Dear colleague,

As the oxygen atoms of a model $\mathrm{H_5O_2^+}$ ion approach each other, the O–H bond of the shared proton lengthens, its vibration softens and the barrier to transfer falls, until the two wells merge at a critical distance. I derive this for you twice from one Hamiltonian, first by diagonalising it and then by a variational argument that uses no eigenvalue formula.

## The model

Clamp the oxygens at $\pm R/2$ and let the proton, of mass $m$, move along the axis between them with coordinate $x$. Hold the four outer hydrogens fixed so that the two water units are equivalent. Retain two orthonormal electronic states, the diabats: in $|1\rangle$ the proton is bound to the left oxygen, in $|2\rangle$ to the right one. Each bond is harmonic, with force constant $k$ and length $r_0$, so the diabatic minima lie at $\mp x_0$, where

$$x_0=\frac R2-r_0>0 .$$

In this basis the electronic Hamiltonian is

$$H(x)=\begin{pmatrix}\tfrac12k(x+x_0)^2&-\Delta\\-\Delta&\tfrac12k(x-x_0)^2\end{pmatrix}.\tag{1}$$

The coupling $\Delta$ depends on $R$ but not on $x$, and the relative phase of the diabats is chosen to make it positive. An energy that depends on $R$ alone is omitted, because it cancels from differences at fixed $R$.

The proton moves on the lower eigenvalue $E(x)$, which is the Born–Oppenheimer premise. I call the positions of the minima $\pm x_m$ and define the barrier as $E_b=E(0)-E(x_m)$, without zero-point energy. The frequency $\omega$ is defined by $m\omega^2=E''(x_m)$, and $\omega_0=\sqrt{k/m}$ is that of an uncoupled bond. Two abbreviations serve throughout:

$$A=kx_0^2,\qquad g=\frac{\Delta}{kx_0^2}.$$

## First route: diagonalise, then differentiate

The diagonal elements of (1) have the mean $\tfrac12k(x^2+x_0^2)$ and differ from it by $\pm kx_0x$. The lower root of the secular equation is therefore

$$E(x)=\tfrac12k(x^2+x_0^2)-S(x),\qquad S(x)=\sqrt{kAx^2+\Delta^2}.\tag{2}$$

Using $S'=kAx/S$, and $kAx^2=S^2-\Delta^2$ in the second derivative, we get

$$E'=kx\left(1-\frac AS\right),\qquad E''=k\left(1-\frac{A\Delta^2}{S^3}\right).\tag{3}$$

The slope vanishes at $x=0$ and wherever $S=A$. Since $S$ rises steadily with $|x|$ from $S(0)=\Delta$, the second condition has a pair of solutions with $x\ne0$ if and only if $\Delta<A$. In that case $E''(0)=k(1-1/g)$ is negative, so the centre is a maximum. Solving $S=A$ places the two minima:

$$x_m^2=x_0^2-\frac{\Delta^2}{(kx_0)^2}=x_0^2(1-g^2),\qquad \Delta<kx_0^2.\tag{4}$$

Equation (2) gives $E(0)=A/2-\Delta$ and $E(x_m)=\tfrac12A(2-g^2)-A=-Ag^2/2$. Their difference is

$$E_b=\frac{(kx_0^2-\Delta)^2}{2kx_0^2}=\tfrac12A(1-g)^2.\tag{5}$$

Putting $S=A$ into the second derivative in (3) gives

$$\omega^2=\omega_0^2\left[1-\left(\frac{\Delta}{kx_0^2}\right)^2\right]=\omega_0^2(1-g^2).\tag{6}$$

For $g\ge1$ the factor $1-A/S$ is positive at every $x\ne0$. There is then a single well at the centre, with

$$\omega^2=\omega_0^2\left(1-\frac1g\right),\qquad g\ge1.\tag{7}$$

At $g=1$ the curvature vanishes, and expanding (2) leaves a quartic bottom, $E=-A/2+kx^4/(8x_0^2)+\dots$

## Second route: vary the state and complete the squares

Start again from (1), with the normalised trial state

$$|\theta\rangle=\sin\frac\theta2\,|1\rangle+\cos\frac\theta2\,|2\rangle,\qquad 0\le\theta\le\pi .$$

A relative phase $\chi$ would multiply the coupling energy $-\Delta\sin\theta$ by $\cos\chi$ and could not lower it, so this family contains the ground state. By the Rayleigh–Ritz principle, $E(x)$ is the minimum over $\theta$ of

$$U(x,\theta)=\langle\theta|H|\theta\rangle=\tfrac12k(x^2+x_0^2)-kx_0x\cos\theta-\Delta\sin\theta .$$

Treat $x$ and $\theta$ on an equal footing. Completing the square in $x$ leaves $\tfrac12A\sin^2\theta-\Delta\sin\theta$, and completing that square in $\sin\theta$ gives

$$U=\tfrac12k(x-x_0\cos\theta)^2+\tfrac12A(\sin\theta-g)^2-\tfrac12Ag^2.\tag{8}$$

**Minima.** Because $U(x,\theta)\ge E(x)$, a minimum of $E$ together with its best angle is a minimum of $U$. There the first square must vanish, since $x$ is free, and $\theta$ must minimise the second square along the curve $x=x_0\cos\theta$.

If $g<1$, the second square vanishes at the two angles with $\sin\theta=g$. Both give the lowest possible energy, $-Ag^2/2$, and they lie at $x=\pm x_0\sqrt{1-g^2}$. If $g\ge1$, the second square has a single minimum, at $\theta=\pi/2$ and hence $x=0$. This is the criterion and the result (4).

**Barrier.** Let $g<1$. At the centre $U=A/2-\Delta\sin\theta$, whose least value is $E(0)=A/2-\Delta$. For any other $x$ between the wells, choose $\cos\theta=x/x_0$. Then $g\le\sin\theta\le1$, and (8) gives

$$E(x)\le\tfrac12A(1-g)^2-\tfrac12Ag^2=E(0).$$

The centre is thus the highest point between the wells, and it lies $\tfrac12A(1-g)^2$ above them. This is (5).

**Frequency.** At the right-hand minimum put $x=x_m+u$ and $\theta=\theta_m+\varphi$, with $\sin\theta_m=g$. To first order the two brackets in (8) are $u+gx_0\varphi$ and $\sqrt{1-g^2}\,\varphi$. The energy above the minimum is, to second order,

$$\delta U=\tfrac12k\left[(u+gx_0\varphi)^2+(1-g^2)x_0^2\varphi^2\right]=\tfrac12k\left[(x_0\varphi+gu)^2+(1-g^2)u^2\right].\tag{9}$$

The electronic state relaxes to $\varphi=-gu/x_0$, which leaves the stiffness $k(1-g^2)$. This is (6).

For $g\ge1$ put $x=u$ and $\theta=\pi/2+\varphi$. The same expansion gives

$$\delta U=\tfrac12k\left[(u+x_0\varphi)^2+(g-1)x_0^2\varphi^2\right]=\tfrac12k\left[g\left(x_0\varphi+\frac ug\right)^2+\left(1-\frac1g\right)u^2\right].$$

Relaxing $\varphi$ removes the first term on the right and yields (7).

## Bond length and critical distance

In the double well the distance from a minimum to the nearer oxygen is $r=R/2-x_m$. Equations (4) and (6) show that $x_m/x_0=\omega/\omega_0$, so

$$r-r_0=x_0-x_m=\frac{(\Delta/kx_0)^2}{x_0+x_m}=x_0\left(1-\frac{\omega}{\omega_0}\right).\tag{10}$$

The last form gives you a relation between lengthening and softening from which the coupling has dropped out. The second route adds that $r-r_0=2x_0\sin^2(\theta_m/2)$: the lengthening is the separation of the diabatic minima times the weight of the other diabat in the ground state.

For the dependence on distance I assume

$$\Delta(R)=\Delta_1e^{-b(R-R_1)},\qquad b>0 .$$

Then $d\ln g/dR=-b-1/x_0<0$, and $g$ falls steadily from infinity at $R=2r_0$ to zero at large $R$. It passes through 1 at a single distance $R_c$. With $\Delta_0=\Delta(2r_0)$, the condition $g=1$ reads $kx_0^2=\Delta_0e^{-2bx_0}$, or $bx_0e^{bx_0}=b\sqrt{\Delta_0/k}$. Hence

$$R_c=2r_0+\frac2b\,W\!\left(b\sqrt{\frac{\Delta_0}{k}}\right),\tag{11}$$

where $W$ is the principal branch of the Lambert function, defined by $We^W=z$ for argument $z$.

As $R$ decreases towards $R_c$, $A$ falls and $g$ rises, so $E_b$, $\omega$ and $x_m$ all fall to zero. In the fraction in (10) the numerator grows and the denominator shrinks, so the bond lengthens. Below $R_c$ the minimum stays at $r=R/2$, and by (7) the frequency rises again under compression.

For numbers I take the assumed parameters $k$ = 40 eV/Å², $r_0$ = 1.0 Å, $\Delta_1$ = 2.0 eV at $R_1$ = 2.5 Å, and $b$ = 2 Å⁻¹, with $m$ the proton mass. The results belong to this model and are not data on the real ion. The uncoupled wavenumber $\omega_0/2\pi c$, with $c$ the speed of light, is 3286 cm⁻¹, and (11) gives $R_c$ = 2.464 Å.

| $R$ (Å) | $\Delta$ (eV) | $g$ | $r$ (Å) | $E_b$ (eV) | $\omega/2\pi c$ (cm⁻¹) |
|---|---|---|---|---|---|
| 2.700 | 1.34 | 0.274 | 1.013 | 1.29 | 3161 |
| 2.600 | 1.64 | 0.455 | 1.033 | 0.535 | 2927 |
| 2.500 | 2 | 0.800 | 1.100 | 0.0500 | 1972 |
| 2.464 | 2.15 | 1 | 1.232 | 0 | 0 |
| 2.400 | 2.44 | 1.527 | 1.200 | single well | 1930 |

Read the last column as a measure of curvature. At $R_c$ the potential still grows without bound at large $|x|$, so its vibrational levels are discrete and, in one dimension, nondegenerate. The lowest transition frequency therefore stays above zero where $\omega$ vanishes. Likewise, $g<1$ is a statement about the shape of the potential: at $R$ = 2.50 Å there are two wells, but the barrier of 0.0500 eV is smaller than the harmonic zero-point energy $\hbar\omega/2$ = 0.122 eV.

The plot below shows $E(x)$ from (2) at the four shortest distances in the table, with the same parameters; compare only the shapes, since the omitted energy that depends on $R$ alone would shift each curve vertically. From $R$ = 2.6 Å to 2.5 Å the two wells move inwards and the barrier falls from 0.535 eV to 0.0500 eV. At $R_c$ = 2.464 Å they have merged into a flat quartic bottom, and at 2.4 Å the single well has stiffened again.

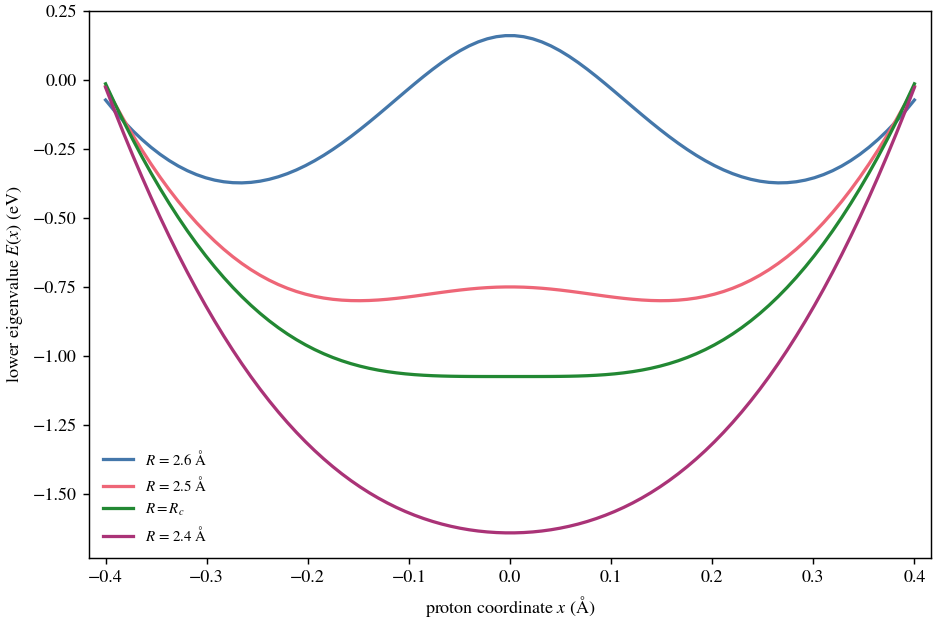

## What each route assumes

**The first route** assumes that the electronic problem has two orthonormal states, so that its secular equation is a quadratic with the explicit root (2). It needs $\Delta>0$ to keep $S$ positive and $E$ differentiable at the centre. Equal harmonic diabats and an $x$-independent coupling enter by making the mean energy a parabola and $S^2$ quadratic in $x$, which reduces the search for the wells to $S=A$. In return it supplies the whole curve $E(x)$.

**The second route** assumes that the state sought is the lowest one and that the trial family contains it. Equal force constants make the coefficient of $x^2$ independent of $\theta$, and the $x$-independent coupling stays outside the first square in (8). For the frequency it assumes that $\theta$ has no inertia and takes its best value at each $x$, which is the Born–Oppenheimer premise in this language. Freezing the state, $\varphi=0$ in (9), returns the stiffness $k$, so the whole softening comes from electronic relaxation.

**Both routes** rest on the Hamiltonian (1), with equivalent ends, collinear motion and clamped oxygens, and these premises are the range of validity of (4) to (7) and (10). Their agreement checks the algebra and leaves the premises to be tested. The exponential law for $\Delta$ enters afterwards, in (11), the trends with $R$ and the table. The mass does not appear in (1), so replacing the proton by a deuteron leaves $x_m$, $E_b$ and $R_c$ unchanged and scales $\omega$ as $m^{-1/2}$.